\section*{Margin comments: from lattice spins to the $\phi^4$ functional}

\paragraph{The claim and its premises.}
Classical unit vectors $\mathbf s_i$ with $n$ components sit on the $N$ sites of a periodic Bravais lattice. The energy is
\begin{equation}
H=-\frac12\sum_{i\neq j}J_{ij}\,\mathbf s_i\cdot\mathbf s_j ,\qquad J_{ij}=J(\mathbf R_i-\mathbf R_j)=J_{ji},
\label{eq:H}
\end{equation}
so that each pair contributes $-J_{ij}\,\mathbf s_i\cdot\mathbf s_j$ once. Write $K_{ij}=J_{ij}/k_BT$ with $K_{ii}=0$, and let $\langle\cdot\rangle_0$ be the average over uniformly distributed, independent unit vectors. The lattice transforms are
\begin{equation}
\hat J(\mathbf q)=\sum_{\mathbf R}J(\mathbf R)\cos(\mathbf q\cdot\mathbf R),\qquad \hat K(\mathbf q)=\hat J(\mathbf q)/k_BT .
\label{eq:hat}
\end{equation}
Let the exchange have finite range and cubic symmetry (hypercubic in $d$ dimensions), with $\hat J(0)>0$. The claim is that the long-wavelength weight is $e^{-S}$ with
\begin{equation}
S=\sum_i\Big[\frac r2\,\phi_i^2+\frac c2\,|\nabla\phi|_i^2+u\,(\phi_i^2)^2\Big],\quad
r=\frac1{\hat K(0)}-\frac1n,\quad u=\frac1{4n^2(n+2)},
\label{eq:claim}
\end{equation}
where $c$ is the coefficient of $q^2$ in $1/\hat K(\mathbf q)$. If $\hat J(\mathbf q)$ has its largest value at $\mathbf q=0$, the saddle point orders below $k_BT_c=\hat J(0)/n$. The comments below supply the steps in order.

\paragraph{At ``insert a Gaussian integral''.}
The matrix $K$ is real and symmetric. It has real orthonormal eigenvectors $e_\lambda(i)$, built from $\cos(\mathbf q\cdot\mathbf R_i)$ and $\sin(\mathbf q\cdot\mathbf R_i)$, with eigenvalues $\kappa_\lambda=\hat K(\mathbf q)$. With $\mathbf A_\lambda=\sum_i e_\lambda(i)\mathbf s_i$ the Boltzmann exponent is $\frac12\sum_\lambda\kappa_\lambda A_\lambda^2$. For $\kappa>0$, completing the square gives
\begin{equation}
e^{\kappa A^2/2}=\int\frac{d^n\phi}{(2\pi\kappa)^{n/2}}\;e^{-\phi^2/2\kappa+\boldsymbol\phi\cdot\mathbf A}.
\label{eq:hs}
\end{equation}

\paragraph{Is $K$ positive?}
No. Its trace is $\sum_iK_{ii}=0$, so the eigenvalues sum to zero, and a nonzero $K$ has negative ones. For these modes the integral (\ref{eq:hs}) over real $\boldsymbol\phi$ diverges. Put $\boldsymbol\phi=i\boldsymbol\psi$ with real $\boldsymbol\psi$ instead:
\begin{equation}
e^{-|\kappa|A^2/2}=\int\frac{d^n\psi}{(2\pi|\kappa|)^{n/2}}\;e^{-\psi^2/2|\kappa|+i\boldsymbol\psi\cdot\mathbf A}.
\label{eq:neg}
\end{equation}
In both cases the Gaussian exponent is $-\phi^2/2\kappa$. A mode with $\kappa=0$ contributes the factor 1 and needs no field; its amplitude is set to zero.

\paragraph{At ``now sum over the spins''.}
Define the site field $\boldsymbol\phi_i=\sum_\lambda\boldsymbol\phi_\lambda e_\lambda(i)$. Then $\sum_\lambda\boldsymbol\phi_\lambda\cdot\mathbf A_\lambda=\sum_i\boldsymbol\phi_i\cdot\mathbf s_i$, and the spins decouple. The spins are bounded and the Gaussians converge absolutely, so the spin average and the field integral may be exchanged:
\begin{equation}
Z=\mathcal C\int\prod_\lambda d\phi_\lambda\;
e^{-\frac12\sum_\lambda\phi_\lambda^2/\kappa_\lambda}\prod_i\big\langle e^{\boldsymbol\phi_i\cdot\mathbf s}\big\rangle_0 ,
\label{eq:Z}
\end{equation}
where $\mathcal C=\prod_\lambda(2\pi|\kappa_\lambda|)^{-n/2}$ and $d\phi_\lambda$ means $d^n\psi_\lambda$ for the negative modes. Where the $\boldsymbol\phi_i$ are real, the single-site factor is positive and its logarithm
\begin{equation}
w(\phi)=\ln\big\langle e^{\boldsymbol\phi\cdot\mathbf s}\big\rangle_0
\label{eq:w}
\end{equation}
turns the integrand into $e^{-S}$ with $S=\frac12\sum\boldsymbol\phi K^{-1}\boldsymbol\phi-\sum_iw(\phi_i)$.

\paragraph{A check with two spins.}
Take $n=1$ and two sites with coupling $K>0$. The eigenvalues are $\pm K$, and the site fields are $(\phi\pm i\psi)/\sqrt2$. The single-site factors are hyperbolic cosines, with product $\frac12[\cosh(\sqrt2\,\phi)+\cos(\sqrt2\,\psi)]$. The Gaussian averages of the two terms are $e^K$ and $e^{-K}$. Hence $Z=\cosh K$, which is also the direct average of $e^{Ks_1s_2}$ over $s_1,s_2=\pm1$.

\paragraph{What does $\phi$ measure?}
Differentiate (\ref{eq:hs}) or (\ref{eq:neg}) with respect to $\mathbf A$. The left side gains the factor $\kappa\mathbf A$, the integrand the factor $\boldsymbol\phi$. After the spin average this reads
\begin{equation}
\langle\boldsymbol\phi_i\rangle=\sum_jK_{ij}\langle\mathbf s_j\rangle .
\label{eq:mean}
\end{equation}
The mean of the field is thus the mean exchange field in units of $k_BT$. For a uniform state with magnetisation $\mathbf m$ per site, it equals $\hat K(0)\,\mathbf m$.

\paragraph{At ``expand the logarithm''.}
Odd moments of $\mathbf s$ vanish by inversion. Isotropy and $\mathbf s^2=1$ give $\langle s_\alpha s_\beta\rangle_0=\delta_{\alpha\beta}/n$. The fourth moment is isotropic and symmetric in its indices:
\begin{equation}
\langle s_\alpha s_\beta s_\gamma s_\delta\rangle_0=B(\delta_{\alpha\beta}\delta_{\gamma\delta}+\delta_{\alpha\gamma}\delta_{\beta\delta}+\delta_{\alpha\delta}\delta_{\beta\gamma}).
\label{eq:four}
\end{equation}
Set $\alpha=\beta$ and $\gamma=\delta$ and sum. The left side is 1 and the right side is $B(n^2+2n)$, so $B=1/[n(n+2)]$. Therefore $\langle(\boldsymbol\phi\cdot\mathbf s)^4\rangle_0=3\phi^4/[n(n+2)]$, and
\begin{equation}
\big\langle e^{\boldsymbol\phi\cdot\mathbf s}\big\rangle_0=1+\frac{\phi^2}{2n}+\frac{\phi^4}{8n(n+2)}+O(\phi^6).
\label{eq:exp}
\end{equation}
The logarithm subtracts half the square of the second term:
\begin{equation}
w=\frac{\phi^2}{2n}+\phi^4\Big[\frac1{8n(n+2)}-\frac1{8n^2}\Big]+O(\phi^6)
=\frac{\phi^2}{2n}-\frac{\phi^4}{4n^2(n+2)}+O(\phi^6).
\label{eq:wexp}
\end{equation}
Since $S$ contains $-w$, the quartic coefficient $u$ is positive.

\paragraph{How much is dropped for $n=3$?}
The average over the sphere is $\sinh\phi/\phi$. Euler's product for it gives
\begin{equation}
w(\phi)=\sum_{k=1}^\infty\ln\Big(1+\frac{\phi^2}{\pi^2k^2}\Big).
\label{eq:euler}
\end{equation}
For $t\ge0$ the logarithm obeys $t-t^2/2\le\ln(1+t)\le t-t^2/2+t^3/3$. Summing over $k$ with $\zeta(2)=\pi^2/6$ and $\zeta(4)=\pi^4/90$ yields, for real $\phi$,
\begin{equation}
0\le w-\Big(\frac{\phi^2}6-u\phi^4\Big)\le\frac{\zeta(6)}{3\pi^6}\,\phi^6 .
\label{eq:bound}
\end{equation}

\paragraph{At ``expand in gradients''.}
Take first and second neighbour exchange $J_1>0$, $J_2\ge0$ on the fcc lattice with cubic lattice constant $a$. There are 12 first neighbours of the type $(a/2)(\pm1,\pm1,0)$ and 6 second neighbours of the type $a(\pm1,0,0)$. By cubic symmetry $\sum_{\mathbf R}(\mathbf q\cdot\mathbf R)^2=\frac13q^2\sum_{\mathbf R}R^2$ within each shell. This equals $2a^2q^2$ for both shells, since $12\cdot a^2/2=6a^2$. With $\cos x=1-x^2/2+O(x^4)$,
\begin{equation}
\hat J(\mathbf q)=\hat J(0)-(J_1+J_2)a^2q^2+O(q^4),\qquad \hat J(0)=12J_1+6J_2 .
\label{eq:Jq}
\end{equation}
The quadratic form contains the inverse, whose $q^2$ term has the opposite sign:
\begin{equation}
\frac1{\hat K(\mathbf q)}=\frac{k_BT}{\hat J(0)}+c\,q^2+O(q^4),\qquad
c=\frac{k_BT\,(J_1+J_2)\,a^2}{\hat J(0)^2}.
\label{eq:c}
\end{equation}
For a $d$-dimensional hypercubic lattice with nearest-neighbour coupling $K=J/k_BT$ and $z=2d$, the same steps give $\hat K(\mathbf q)=zK-Ka^2q^2+O(q^4)$. Hence $r=1/(zK)-1/n$ and $c=a^2/(z^2K)$ in that case.

\paragraph{Which modes belong to the functional?}
Keep the amplitudes with $|\mathbf q|<\Lambda$ and set the others to zero; this defines the long-wavelength functional. On the fcc lattice take $\Lambda\le\sqrt6/a$. Because $\cos x\ge1-x^2/2$,
\begin{equation}
\hat J(\mathbf q)\ge\hat J(0)-(J_1+J_2)a^2q^2>12J_1+6J_2-6(J_1+J_2)=6J_1>0 .
\label{eq:pos}
\end{equation}
All retained modes therefore have real fields, and (\ref{eq:w}) applies. Truncating $1/\hat K$ at order $q^2$ and $w$ at order $\phi^4$ gives (\ref{eq:claim}).

\paragraph{At ``replace the sum by an integral''.}
Extend the retained modes to a smooth $\boldsymbol\phi(\mathbf x)$ by replacing $\mathbf R_i$ with $\mathbf x$ in each cosine and sine. A product of up to four fields contains wave vectors $\mathbf Q$ with $|\mathbf Q|<4\Lambda$. The site sum of $e^{i\mathbf Q\cdot\mathbf R_i}$ vanishes unless $\mathbf Q$ is a reciprocal lattice vector; the integral over the periodic box vanishes unless $\mathbf Q=0$. The shortest nonzero reciprocal vector of the fcc lattice has length $2\sqrt3\,\pi/a$. It exceeds $4\Lambda$, because $4\sqrt6<2\sqrt3\,\pi$ is the inequality $2\sqrt2<\pi$. Sum and integral therefore agree term by term:
\begin{equation}
S=\frac4{a^3}\int d^3x\,\Big[\frac r2\phi^2+\frac c2\sum_{\alpha,\beta}(\partial_\alpha\phi_\beta)^2+u(\phi^2)^2\Big],
\label{eq:cont}
\end{equation}
where $a^3/4$ is the volume per site.

\paragraph{At ``the saddle point gives $T_c$''.}
A uniform field is the $q=0$ eigenvector, so $S/N=\phi^2/2\hat K(0)-w(\phi)$. For $n=3$, differentiating (\ref{eq:euler}) gives the condition
\begin{equation}
\phi\Big[\frac1{\hat K(0)}-\sum_{k=1}^\infty\frac2{\phi^2+\pi^2k^2}\Big]=0 .
\label{eq:saddle}
\end{equation}
The sum falls strictly from $1/3$ at $\phi=0$ to zero at large $\phi$. A nonzero solution exists if and only if $\hat K(0)>3$. It has one magnitude, is the minimum among uniform fields, and goes to zero as $\hat K(0)\to3$. For general $n$ the truncated form has the uniform minimum $\phi=0$ for $r\ge0$ and $\phi^2=-r/4u$ for $r<0$. Both statements place the transition at $r=0$:
\begin{equation}
k_BT_c=\frac{\hat J(0)}n,\qquad r=\frac{T-T_c}{nT_c}.
\label{eq:Tc}
\end{equation}
The hypercubic lattice has $\hat J(0)=zJ$, so there $k_BT_c=zJ/n$.

The plot below shows the magnitude of the nonzero uniform saddle-point field against $T/T_c$ for $n=3$, from the full condition (\ref{eq:saddle}) and from the truncated form, with $\hat K(0)=3T_c/T$. Both fields go to zero at $T_c$ and nearly coincide just below it. On further cooling the truncated form gives an increasingly too small field.

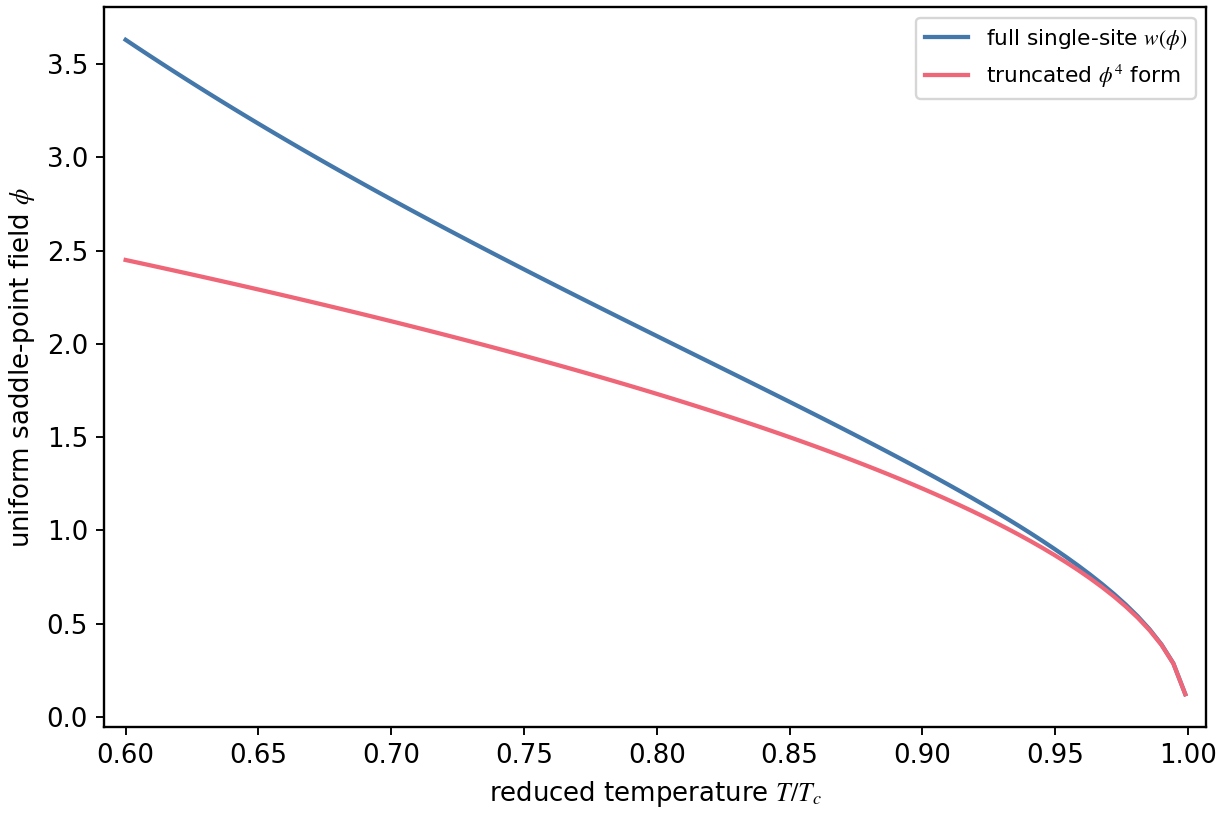

\paragraph{Could another mode order first?}
Expand the full action to second order about zero field. Orthonormality gives $\sum_i\phi_i^2=\sum_\lambda\phi_\lambda^2$. A positive mode has coefficient $\frac12(1/\kappa_\lambda-1/n)$. A negative mode has $\frac12(1/|\kappa_\lambda|+1/n)>0$ in terms of $\psi_\lambda$. The first coefficient to vanish on cooling belongs to the largest $\kappa_\lambda$. For $J_1>0$ and $J_2\ge0$, $\cos x\le1$ puts that maximum at $\mathbf q=0$.

\paragraph{Why not make $K$ positive by a diagonal shift?}
Adding $\lambda_0/k_BT$ to every $K_{ii}$ multiplies $Z$ by $e^{N\lambda_0/2k_BT}$, because $\mathbf s_i^2=1$. Spin averages do not change. The saddle point does: $\hat J(0)$ becomes $\hat J(0)+\lambda_0$ in (\ref{eq:Tc}), and $T_c$ moves by $\lambda_0/nk_B$. The convention $K_{ii}=0$ reproduces the Weiss condition. There a spin in the field $\hat K(0)\mathbf m$ responds to first order with $\mathbf m=\hat K(0)\mathbf m/n$, which requires $\hat K(0)=n$.

\paragraph{At ``read off the correlation length''.}
For $T>T_c$ drop the quartic term. Each component of a mode then has the Gaussian weight $e^{-(r+cq^2)\phi_\lambda^2/2}$ and the variance $1/(r+cq^2)$. This falls to half its $q=0$ value at $q=1/\xi$, where
\begin{equation}
\xi=\sqrt{\frac cr}=a\sqrt{\frac{J_1+J_2}{12J_1+6J_2}}\;\sqrt{\frac T{T-T_c}} .
\label{eq:xi}
\end{equation}

\paragraph{Numbers for a model of EuO.}
Place classical unit vectors with $n=3$ on the fcc europium sublattice of rock-salt EuO. The lattice constant is 5.144 Å (compiled value, Söllinger 2010) and the Curie temperature is 69.3 K (compiled value, arXiv:1003.2039). The ratio $J_2/J_1$ is assumed to be 0.2, and the saddle-point $T_c$ is set equal to the compiled Curie temperature. Equation (\ref{eq:Tc}) then fixes $J_1=3k_BT_c/(12+6J_2/J_1)$, which is 1.36 meV. This coupling multiplies unit vectors, so it includes the squared spin length.

At 70 K the coefficients of the model are $r=$ 0.00337, $c=$ 0.810 Å$^2$ and $u=$ 0.00556. Equation (\ref{eq:xi}) gives
\begin{equation}
\xi=\sqrt{c/r}=\text{15.5 Å},
\label{eq:num}
\end{equation}
or 3.02 lattice constants. The wave vector $1/\xi$ lies below the cutoff $\sqrt6/a$.

The gradient expansion can be tested at this point. Keep the full fcc sum along a cubic axis,
\begin{equation}
\hat J(q)=J_1\Big[4+8\cos\frac{qa}2\Big]+J_2\,[4+2\cos qa],
\label{eq:axis}
\end{equation}
and solve $1/\hat K(q)-1/n=2r$ for the wave vector at which the Gaussian variance is halved. The solution is 0.9967 times $1/\xi$. The $q^2$ form therefore reproduces the half-width of the model's full Gaussian spectrum in this direction to within one percent.